\section*{Longitudinal resonator gate: closure at full oscillator periods}

\subsection*{Model and conventions}

Two qubits that couple to a common resonator through their $\sigma_z$ operators acquire a joint phase, and after any whole number of resonator periods the resonator is back in the state in which it started. The system treated here is a model of two singlet--triplet qubits, each formed by two electrons in a Si/SiGe double quantum dot. One gate electrode of each double dot is connected to a high-impedance resonator.

The resonator is taken to be a single lossless $LC$ mode with angular frequency $\omega=1/\sqrt{LC}$ and impedance $Z=\sqrt{L/C}$. Its annihilation and creation operators obey $[a,a^\dagger]=1$, and $a^\dagger a$ counts photons. In the ground state the capacitor holds half of the zero-point energy, $CV_0^2/2=\hbar\omega/4$. With $C=1/(\omega Z)$ the voltage operator is
\begin{equation}
V=V_0\,(a+a^\dagger),\qquad V_0=\omega\sqrt{\frac{\hbar Z}{2}} .
\label{eq:V}
\end{equation}
The zero-point energy is dropped from the Hamiltonian, since it multiplies every state by the same phase.

Each qubit $j=1,2$ is taken to be a two-level system. The state $|0\rangle$ is the unpolarised triplet and $|1\rangle$ is the singlet. The Pauli operator $\sigma_{jz}$ has the eigenvalue $s_j=+1$ on $|0\rangle$ and $s_j=-1$ on $|1\rangle$. The two dots of a qubit are given the same Zeeman splitting, so that no term mixes singlet and triplet. The qubit Hamiltonian is then $\frac12 J_j\sigma_{jz}$, where $J_j$ is the exchange splitting.

The exchange splitting depends on the detuning, which is the energy offset between the two dots. The resonator voltage shifts the detuning by $\kappa_j eV$, where $e$ is the elementary charge and $\kappa_j$ is a dimensionless lever arm. We take $J_j$ to follow the detuning instantaneously and linearly, with a dimensionless slope $J_j'$. This defines the coupling $g_j$, an angular frequency:
\begin{equation}
J_j=J_j^0+J_j'\kappa_j eV,\qquad \hbar g_j=\tfrac12 J_j'\kappa_j eV_0 .
\label{eq:g}
\end{equation}
The operating point of a double dot sets both $J_j^0$ and $J_j'$, and the coupling is off when the slope is zero. The terms $\frac12 J_j^0\sigma_{jz}$ commute with all other terms, so their effect is a rotation of each qubit about its $z$ axis. In the frame that rotates with them the Hamiltonian is
\begin{equation}
\frac{H}{\hbar}=\omega a^\dagger a+(g_1\sigma_{1z}+g_2\sigma_{2z})(a+a^\dagger).
\label{eq:H}
\end{equation}
The coupling is called longitudinal because it contains the same operator $\sigma_z$ as the qubit energy. Unless stated otherwise, the couplings are switched on at $t=0$ and held constant until they are switched off.

\subsection*{The result}

The propagator $U(t)$ carries a state from time $0$ to time $t$ and obeys $i\hbar\dot U=HU$ with $U(0)=1$. At the times
\begin{equation}
T=\frac{2\pi n}{\omega},\qquad n=1,2,3,\dots
\label{eq:T}
\end{equation}
it factorises into an operator on the qubits and the identity on the resonator:
\begin{equation}
U(T)=e^{i\gamma}\,e^{i\theta\sigma_{1z}\sigma_{2z}}\otimes 1_{\mathrm{res}},\qquad
\theta=\frac{2g_1g_2T}{\omega},\qquad
\gamma=\frac{(g_1^2+g_2^2)T}{\omega}.
\label{eq:result}
\end{equation}
The phase $\gamma$ is common to all states and drops out of every density matrix. For equal couplings $g=\omega/(4\sqrt n)$ the qubit operator is a controlled-phase gate up to single-qubit rotations.

Both $\sigma_{1z}$ and $\sigma_{2z}$ commute with $H$, so the problem splits into four sectors, one for each of $|00\rangle$, $|01\rangle$, $|10\rangle$ and $|11\rangle$. Within a sector the qubit operators are numbers, and the resonator evolves with a propagator $U_\lambda(t)$ generated by
\begin{equation}
\frac{H_\lambda}{\hbar}=\omega a^\dagger a+\lambda\,(a+a^\dagger),\qquad \lambda=g_1s_1+g_2s_2 .
\label{eq:sector}
\end{equation}
Because $s_j^2=1$,
\begin{equation}
\lambda^2=g_1^2+g_2^2+2g_1g_2\,s_1s_2 .
\label{eq:square}
\end{equation}
Equations \eqref{eq:sector} and \eqref{eq:square} are the starting point of both derivations.

\subsection*{First derivation: the energy levels}

\paragraph{Step 1: complete the square.}
Introduce dimensionless coordinates $x$ and $p=-i\,\partial/\partial x$ through $a=(x+ip)/\sqrt2$. By Eq.~\eqref{eq:V}, $x$ is the resonator voltage in units of $\sqrt2\,V_0$. Since $a^\dagger a=(p^2+x^2-1)/2$ and $a+a^\dagger=\sqrt2\,x$, the sector Hamiltonian is
\begin{equation}
\frac{H_\lambda}{\hbar}=\frac{\omega}{2}\,(p^2+x^2-1)+\sqrt2\,\lambda x .
\end{equation}
The linear term can be absorbed into the quadratic one:
\begin{equation}
\frac{H_\lambda}{\hbar}=\frac{\omega}{2}\left[p^2+(x-x_\lambda)^2-1\right]-\frac{\lambda^2}{\omega},
\qquad x_\lambda=-\frac{\sqrt2\,\lambda}{\omega}.
\label{eq:shifted}
\end{equation}
The qubits therefore move the minimum of the oscillator potential to $x_\lambda$ and lower it by $\hbar\lambda^2/\omega$. They leave its curvature, and with it the oscillation frequency, unchanged.

\paragraph{Step 2: read off the spectrum.}
The operator $(p^2+x^2-1)/2$ has the eigenvalues $m=0,1,2,\dots$, and its eigenfunctions, the Hermite functions $\psi_m(x)$, form a complete orthonormal set. A translation along $x$ preserves orthonormality and completeness and does not change $p$. The eigenfunctions of Eq.~\eqref{eq:shifted} are thus $\psi_m(x-x_\lambda)$, with the energies
\begin{equation}
E_{m,\lambda}=\hbar\left(m\omega-\frac{\lambda^2}{\omega}\right).
\label{eq:levels}
\end{equation}
Each of the four sectors has a ladder of levels with the same spacing $\hbar\omega$. The qubit state enters the energy through the offset of the ladder, and that offset does not depend on $m$.

\paragraph{Step 3: evolve an arbitrary resonator state.}
By completeness, any initial wavefunction $\Psi(x,0)$ of the resonator can be expanded in the eigenfunctions of a given sector, with coefficients $c_{m,\lambda}$. Each term then evolves with the factor $e^{-iE_{m,\lambda}t/\hbar}$:
\begin{equation}
\Psi_\lambda(x,t)=e^{i\lambda^2t/\omega}\sum_{m=0}^{\infty}c_{m,\lambda}\,e^{-im\omega t}\,\psi_m(x-x_\lambda).
\end{equation}
At $t=T$ every factor in the sum is $e^{-2\pi imn}=1$, because $m$ and $n$ are integers. The sum is then the expansion of the initial wavefunction again, whatever the coefficients are:
\begin{equation}
\Psi_\lambda(x,T)=e^{i\lambda^2T/\omega}\,\Psi(x,0).
\end{equation}
Since this holds for every initial wavefunction, $U_\lambda(T)$ is the number $e^{i\lambda^2T/\omega}$ times the identity.

\paragraph{Step 4: reassemble the sectors.}
Let the qubits start in a superposition with amplitudes $A_{s_1s_2}$ and the resonator in the state $|\Psi\rangle$. By linearity and Eq.~\eqref{eq:square},
\begin{equation}
U(T)\sum_{s_1,s_2}A_{s_1s_2}|s_1s_2\rangle|\Psi\rangle
=e^{i\gamma}\Big(\sum_{s_1,s_2}A_{s_1s_2}\,e^{i\theta s_1s_2}|s_1s_2\rangle\Big)|\Psi\rangle ,
\end{equation}
where $|s_1s_2\rangle$ labels the qubit states by their eigenvalues. Product states span the whole state space, so this is the operator identity \eqref{eq:result}. An operator identity applies to mixed states as well: a product $\rho_{\mathrm q}\otimes\rho_{\mathrm r}$ of qubit and resonator density matrices is again a product at time $T$, with $\rho_{\mathrm r}$ unchanged. In this derivation the two-qubit phase comes from the part $-2\hbar g_1g_2s_1s_2/\omega$ of the level energies.

\subsection*{Second derivation: integrating the equation of motion}

\paragraph{Step 1: remove the free oscillation.}
In the first three steps $\lambda$ may be any real, piecewise continuous function of time. Write $U_\lambda(t)=e^{-i\omega t\,a^\dagger a}\,U_I(t)$, which defines the interaction picture. The commutator $[a^\dagger a,a]=-a$ gives $e^{i\omega t\,a^\dagger a}\,a\,e^{-i\omega t\,a^\dagger a}=a\,e^{-i\omega t}$, and the equation of motion becomes
\begin{equation}
\dot U_I=-i\lambda\left(a\,e^{-i\omega t}+a^\dagger e^{i\omega t}\right)U_I,\qquad U_I(0)=1 .
\label{eq:eom}
\end{equation}

\paragraph{Step 2: reduce the operator equation to three scalar equations.}
The commutator of $a$ and $a^\dagger$ is a number, so the operators $1$, $a^\dagger$ and $a$ generate no new operators under commutation. We therefore try a product of three exponentials,
\begin{equation}
U_I=e^{f(t)}\,e^{\alpha(t)a^\dagger}\,e^{\beta(t)a},
\label{eq:ansatz}
\end{equation}
with complex functions that vanish at $t=0$. Differentiating the last factor produces an operator $a$ in the middle of the product. The identity $e^{\alpha a^\dagger}a\,e^{-\alpha a^\dagger}=a-\alpha$ moves it to the left, with the result
\begin{equation}
\dot U_I=\left[\dot f+\dot\alpha\,a^\dagger+\dot\beta\,(a-\alpha)\right]U_I .
\end{equation}
This agrees with Eq.~\eqref{eq:eom} if the coefficients of $a^\dagger$, $a$ and $1$ agree:
\begin{equation}
\dot\alpha=-i\lambda e^{i\omega t},\qquad \dot\beta=-i\lambda e^{-i\omega t},\qquad \dot f=\alpha\dot\beta .
\label{eq:scalar}
\end{equation}
The solution of Eq.~\eqref{eq:eom} with the given initial value is unique, so a solution of these three equations gives the propagator.

\paragraph{Step 3: separate displacement and phase.}
Since $\lambda$ is real, the first two equations give $\beta=-\alpha^*$. The third becomes $\dot f=-\alpha\dot\alpha^*$. Its real part is the time derivative of $-|\alpha|^2/2$, and its imaginary part is $\mathrm{Im}(\alpha^*\dot\alpha)$. Hence $f=-|\alpha|^2/2+i\varphi$, with
\begin{equation}
\alpha(t)=-i\int_0^t\lambda(t')\,e^{i\omega t'}\,dt',\qquad
\varphi(t)=\int_0^t\mathrm{Im}(\alpha^*\dot\alpha)\,dt' .
\label{eq:general}
\end{equation}
By the Baker--Campbell--Hausdorff formula for two operators whose commutator is a number,
\begin{equation}
e^{-|\alpha|^2/2}\,e^{\alpha a^\dagger}e^{-\alpha^*a}=e^{\alpha a^\dagger-\alpha^*a}\equiv D(\alpha).
\end{equation}
The unitary operator $D(\alpha)$ displaces the resonator amplitude, $D^\dagger aD=a+\alpha$. The propagator at any time is
\begin{equation}
U_\lambda(t)=e^{i\varphi(t)}\,e^{-i\omega t\,a^\dagger a}\,D\big(\alpha(t)\big).
\label{eq:prop}
\end{equation}
The qubit state enters through the phase $\varphi$ and the displacement $\alpha$. Neither depends on the initial state of the resonator.

\paragraph{Step 4: evaluate for constant couplings.}
For constant $\lambda$ the first integral in Eq.~\eqref{eq:general} is
\begin{equation}
\alpha(t)=\frac{\lambda}{\omega}\left(1-e^{i\omega t}\right).
\label{eq:alpha}
\end{equation}
Then $\alpha^*\dot\alpha=-i(\lambda^2/\omega)(e^{i\omega t}-1)$, whose imaginary part is $(\lambda^2/\omega)(1-\cos\omega t)$. Integration gives
\begin{equation}
\varphi(t)=\frac{\lambda^2}{\omega^2}\,(\omega t-\sin\omega t).
\label{eq:phi}
\end{equation}
In the complex plane, $\alpha$ runs anticlockwise round a circle of radius $|\lambda|/\omega$ that passes through the origin. The four sectors have their own centres $\lambda/\omega$, but they share the time $2\pi/\omega$ for one turn.

At $t=T$, therefore, $\alpha=0$ in all four sectors at once, and $D(0)=1$. The free rotation $e^{-2\pi in\,a^\dagger a}$ is the identity because the photon number is an integer. What remains of Eq.~\eqref{eq:prop} is the phase $\varphi(T)=\lambda^2T/\omega$. By Eq.~\eqref{eq:square} it equals $\gamma+\theta s_1s_2$, and replacing $s_1s_2$ by $\sigma_{1z}\sigma_{2z}$ gives Eq.~\eqref{eq:result}.

In this derivation the phase is an area. With $\alpha=X+iY$ the integral for $\varphi$ round a closed path is $\oint(X\,dY-Y\,dX)$, which by Green's theorem is twice the enclosed area, counted positive for anticlockwise turns. For $n$ turns it is $2n\pi(\lambda/\omega)^2=\lambda^2T/\omega$.

\subsection*{From the propagator to the controlled-phase gate}

The controlled-phase gate is defined here as $\mathrm{CZ}=\mathrm{diag}(1,1,1,-1)$ in the basis $|00\rangle,|01\rangle,|10\rangle,|11\rangle$. Rotations of single qubits about $z$ add phases that are linear in $s_1$ and $s_2$. Such phases cancel in the combination
\begin{equation}
\varphi_{00}-\varphi_{01}-\varphi_{10}+\varphi_{11}=4\theta
\end{equation}
of the four sector phases. For CZ this combination is $\pi$ modulo $2\pi$, so the smallest positive candidate is $\theta=\pi/4$.

That value is also sufficient. The operator $(1-\sigma_{1z})(1-\sigma_{2z})/4$ equals $1$ on $|11\rangle$ and $0$ on the other three states, so
\begin{equation}
\mathrm{CZ}=e^{i\pi(1-\sigma_{1z})(1-\sigma_{2z})/4}
=e^{i\pi/4}\,e^{-i\pi\sigma_{1z}/4}\,e^{-i\pi\sigma_{2z}/4}\,e^{i\pi\sigma_{1z}\sigma_{2z}/4}.
\end{equation}
The last factor is the resonator gate with $\theta=\pi/4$. The two before it rotate each qubit by $\pi/2$ about $z$.

Inserting Eq.~\eqref{eq:T} into Eq.~\eqref{eq:result} gives $\theta=4\pi n\,g_1g_2/\omega^2$. The gate condition is therefore $g_1g_2=\omega^2/(16n)$, a condition on the product of the couplings. For $g_1=g_2=g$,
\begin{equation}
g=\frac{\omega}{4\sqrt n},\qquad T=\frac{2\pi n}{\omega}=\frac{\pi\omega}{8g^2}.
\label{eq:gate}
\end{equation}
In this case $\lambda=\pm2g$ for $|00\rangle$ and $|11\rangle$ and $\lambda=0$ for the other two states, and the qubit operator is $\mathrm{diag}(i,1,1,i)$.

For two identical qubits, Eqs.~\eqref{eq:V} and \eqref{eq:g} turn the gate condition into a relation between circuit parameters:
\begin{equation}
n=\frac{\hbar}{2e^2Z\,(J'\kappa)^2}.
\label{eq:n}
\end{equation}
The resonator frequency has cancelled. At fixed frequency, slope and lever arm, the number of periods and the gate time are inversely proportional to the impedance.

\subsection*{Stopping between full periods}

Let the initial state be $\rho_{\mathrm q}\otimes\rho_{\mathrm r}$, and consider the element of the qubit density matrix between two sectors $\lambda$ and $\lambda'$. Tracing out the resonator multiplies this element by $\mathrm{Tr}[\rho_{\mathrm r}U_{\lambda'}^\dagger U_\lambda]$, in which the free rotation of Eq.~\eqref{eq:prop} cancels. The displacements combine as $D^\dagger(\alpha')D(\alpha)=e^{i\,\mathrm{Im}(\alpha'^*\alpha)}D(\alpha-\alpha')$. By Eq.~\eqref{eq:alpha}, $\alpha'^*\alpha$ is real. The multiplier is therefore $e^{i(\varphi-\varphi')}W$, where $W=\mathrm{Tr}[\rho_{\mathrm r}D(\delta)]$ and $\delta=\alpha-\alpha'$.

Take a thermal resonator state at temperature $T_{\mathrm{th}}$, with mean photon number $\bar n=1/(e^{\hbar\omega/k_BT_{\mathrm{th}}}-1)$. This state is Gaussian with zero mean, so $\langle e^Q\rangle=e^{\langle Q^2\rangle/2}$ for $Q=\delta a^\dagger-\delta^*a$. Here $\langle Q^2\rangle=-|\delta|^2(2\bar n+1)$, and Eq.~\eqref{eq:alpha} gives
\begin{equation}
W=\exp\left[-2(2\bar n+1)\,\frac{(\lambda-\lambda')^2}{\omega^2}\,\sin^2\frac{\omega t}{2}\right].
\label{eq:W}
\end{equation}
For $\lambda\ne\lambda'$, $W<1$ unless $\omega t$ is a multiple of $2\pi$. A pure superposition of two such sectors then becomes mixed, which a factorised propagator cannot bring about. With constant nonzero couplings, the propagator thus factorises if and only if a whole number of periods has passed.

Now impose Eq.~\eqref{eq:gate} and stop at $T+\Delta t$. The pair $|00\rangle$, $|11\rangle$ has the largest difference, $\lambda-\lambda'=4g$, and hence the smallest $W$. From Eqs.~\eqref{eq:W} and \eqref{eq:phi},
\begin{equation}
W_{\min}=\exp\left[-\frac{2(2\bar n+1)}{n}\sin^2\frac{\omega\Delta t}{2}\right],\qquad
\theta=\frac{\pi}{4}+\frac{\omega\Delta t-\sin\omega\Delta t}{8n}.
\label{eq:timing}
\end{equation}
The loss of coherence $1-W_{\min}$ begins at second order in $\Delta t$ and grows with temperature. The phase error begins at third order and does not depend on temperature. Both decrease as $n$ increases.

The coherence returns to $1$ at every full period on all the curves, which show $W_{\min}$ from Eq.~\eqref{eq:timing} against $\Delta t$ for $n=1$, $4$ and $16$ at $\bar n=1$, and for $n=1$ with the resonator in its ground state. Halfway between full periods it falls to $\exp[-2(2\bar n+1)/n]$. A warmer resonator thus deepens the dips and narrows the peaks, while a gate spread over more periods, with its weaker coupling, keeps $W_{\min}$ closer to $1$ throughout.

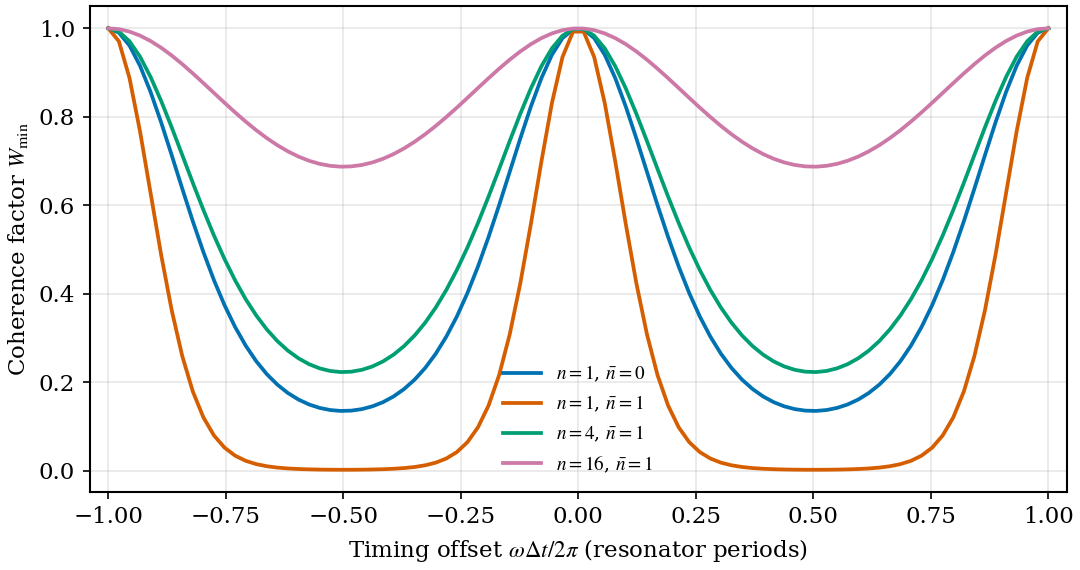

\subsection*{Pulses with finite edges}

Equation~\eqref{eq:general} also covers couplings that share an envelope $u(t)$, so that $\lambda$ is replaced by $\lambda u(t)$. Let $u$ rise linearly from $0$ to $1$ in a time $\tau\le T$, stay at $1$ until $t=T$, and fall linearly to $0$ at $T+\tau$. This trapezoid is the convolution of a rectangle of length $T$ and unit height with a rectangle of length $\tau$ and unit area. Its Fourier transform is the product of their transforms, so
\begin{equation}
\alpha(T+\tau)=\frac{i\lambda}{\omega^2\tau}\left(e^{i\omega T}-1\right)\left(e^{i\omega\tau}-1\right).
\end{equation}
The displacement vanishes for any edge time if the width at half height, $T$, is a whole number of periods. The remaining free rotation is the same in all sectors and does not entangle the resonator with the qubits.

The phase in Eq.~\eqref{eq:general} is $\lambda^2$ times the integral of $u(t)u(t')\sin\omega(t-t')$ over $0<t'<t<T+\tau$. Two integrations by parts, with $u=0$ at both ends, give
\begin{equation}
\varphi=\frac{\lambda^2}{\omega}\int u^2\,dt+\frac{\lambda^2}{\omega^2}\iint_{t'<t}\dot u(t)\,\dot u(t')\sin\omega(t-t')\,dt'\,dt .
\end{equation}
The first integral is $T-\tau/3$. In the second, each edge contributes $(\omega\tau-\sin\omega\tau)/(\omega\tau)^2$. The cross term between the edges vanishes, because they are a whole number of periods apart and the sine is odd. The phases $\theta$ and $\gamma$ keep their form, with $T$ replaced by
\begin{equation}
T_{\mathrm{eff}}=T-\frac{\tau}{3}+\frac{2(\omega\tau-\sin\omega\tau)}{\omega^3\tau^2}.
\label{eq:Teff}
\end{equation}
Multiplying both couplings by $\sqrt{T/T_{\mathrm{eff}}}$ restores $\theta=\pi/4$.

\subsection*{A numerical example}

Take $\omega/2\pi$ = 1 GHz. Assume an impedance of 2000 $\Omega$, a lever arm of 0.2 for both qubits, and an exchange slope that can be set to any value up to 0.4. All the numbers that follow belong to this model.

Equation~\eqref{eq:V} gives $V_0$ = 2.04 $\mu$V, and Eq.~\eqref{eq:g} gives a largest coupling $g/2\pi$ of 19.73 MHz. At that slope the right side of Eq.~\eqref{eq:n} is 160.5. Closure needs an integer, so we round up to $n$ = 161 and lower the coupling to 19.70 MHz, which corresponds to a slope of 0.3994. The gate takes 161 ns.

Assume further a resonator temperature of 50 mK, for which $\bar n$ = 0.621, and a timing error $\Delta t$ of 50 ps. Equations \eqref{eq:gate} and \eqref{eq:timing} give the following values. The first three rows need couplings above the assumed maximum.

\begin{center}
\begin{tabular}{cccc}
\hline
$n$ & $g/2\pi$ (MHz) & $T$ (ns) & $1-W_{\min}$ (\%) \\
\hline
1 & 250 & 1 & 10.4 \\
4 & 125 & 4 & 2.71 \\
16 & 62.5 & 16 & 0.683 \\
161 & 19.7 & 161 & 0.0681 \\
\hline
\end{tabular}
\end{center}

With an assumed edge time of 1 ns, Eq.~\eqref{eq:Teff} gives $T_{\mathrm{eff}}$ = 160.72 ns for the last row. The coupling must then be raised to 19.72 MHz, which is still below the assumed maximum.

\subsection*{What each route assumes}

\paragraph{Premises of both routes.}
Both derivations start from Eq.~\eqref{eq:H}. The resonator is one harmonic mode, the evolution is unitary, and $\omega$, $g_1$ and $g_2$ are free of noise. Each qubit has two levels, with other spin, orbital and valley states excluded. The exchange splitting is linear in the resonator voltage. No term contains $\sigma_x$ or $\sigma_y$, which is the premise that makes $s_1$ and $s_2$ constants of the motion and splits the problem into sectors. Neither derivation expands in $g/\omega$, drops rapidly rotating terms or restricts the initial photon state. The thermal state enters in Eq.~\eqref{eq:W} and its consequences, and has no part in Eq.~\eqref{eq:result}.

\paragraph{Premises of the first route.}
The first route needs a Hamiltonian that is constant during the gate, because it assigns a fixed energy to each eigenstate. The coupling is thus switched on and off in steps that leave the state unchanged. The route also uses the completeness of the shifted Hermite functions and a level spacing that is uniform and the same in all four sectors.

Equation~\eqref{eq:levels} shows the role of the common spacing. An added term $\hbar\chi\,\sigma_{1z}a^\dagger a$ with $|\chi|<\omega$ would replace $\omega$ by $\omega+\chi s_1$ in the energies. At $T=2\pi n/\omega$, level $m$ would keep the factor $e^{-im\chi s_1T}$. Unless $\chi T$ is a multiple of $2\pi$, this factor depends on $m$ and cannot be taken out of the sum in Step 3.

\paragraph{Premises of the second route.}
The second route uses no eigenstate of the coupled system and does not need constant couplings before Step 4. It needs a coupling that is real and linear in $a$ and $a^\dagger$, together with $[a,a^\dagger]=1$, so that the three factors of Eq.~\eqref{eq:ansatz} suffice. It also needs a free oscillation at one frequency for all qubit states, so that one interaction picture serves all four sectors.

Under these premises the resonator disentangles whenever the Fourier component of each coupling pulse at $\omega$ vanishes, since Eq.~\eqref{eq:general} then gives $\alpha=0$ in every sector. A rectangular pulse that lasts $n$ full periods meets this condition, and for that pulse both routes give the same propagator, Eq.~\eqref{eq:result}.